A model diode has a barrier of $\phi = 0.70$ eV that does not change with temperature. Its saturation current density is $J = CT^2e^{-\phi/kT}$, with $C$ a constant and $k$ Boltzmann's constant. Suppose you plot $\ln J$ against $1/kT$ at eleven evenly spaced temperatures centred on 300 K, fit a straight line, and take minus its slope as the barrier. The figure shows what happens as the temperature range widens.

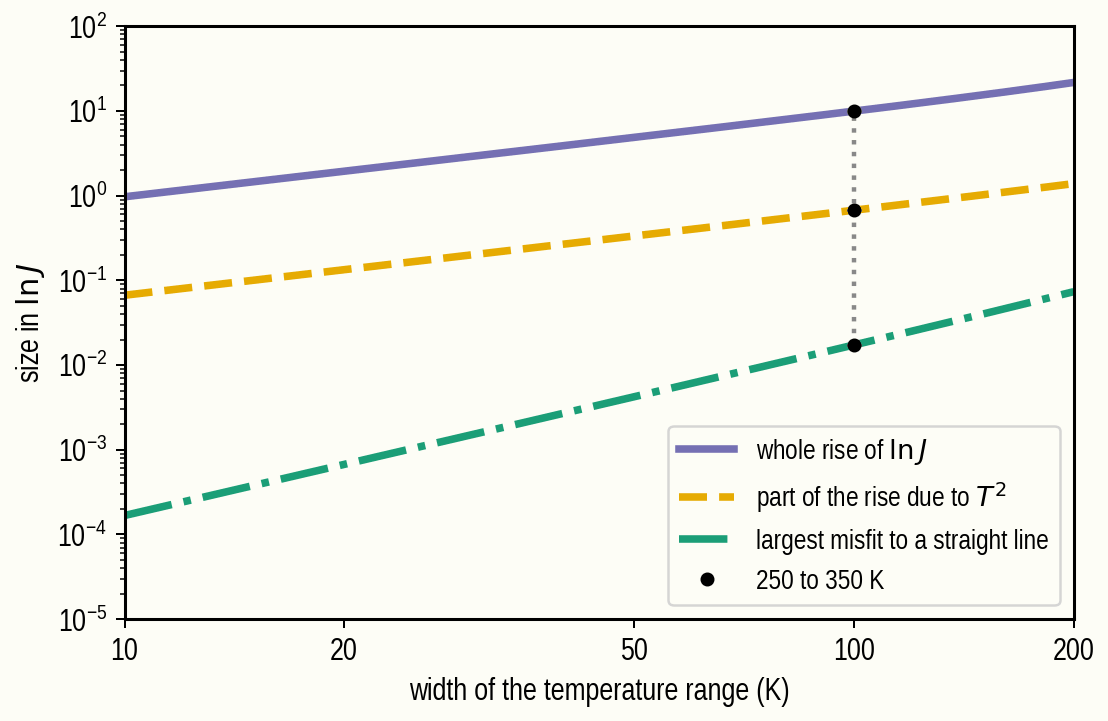

**1. By what factor does the current grow from 250 to 350 K?**

The top black dot gives the rise of $\ln J$. Raise $e$ to that height: the current grows about twenty thousandfold.

**2. What barrier does the slope give over this range?**

The middle dot, near 0.7, is the part of the rise that comes from $T^2$. That is about 7% of the whole, so the barrier supplies only 93% of the slope. The slope is therefore about $0.70/0.93 \approx 0.75$ eV, some 0.05 eV too high.

**3. Would a narrower range give a better barrier?**

No. The solid and dashed lines run almost parallel. On a logarithmic axis, equal vertical spacing means an equal ratio, so $T^2$ keeps nearly the same share of the slope at every width drawn.

**4. Why is the dash-dotted line steeper than the other two?**

From 10 to 100 K it climbs two decades while the dashed line climbs one, so the misfit grows as the width squared. The fit absorbs the part of $\ln T^2$ that is linear in $1/kT$. What remains is mainly curvature, which is quadratic.

**5. Each current has 1% random scatter. Can a straight-looking plot vouch for the barrier?**

A scatter of 1% is 0.01 in $\ln J$. Find where the dash-dotted line reaches $10^{-2}$: for narrower ranges, the bend is smaller than the scatter. The dashed line is far above $10^{-2}$ there, so the slope is still wrong. Plotting $\ln(J/T^2)$ instead removes the error at any width.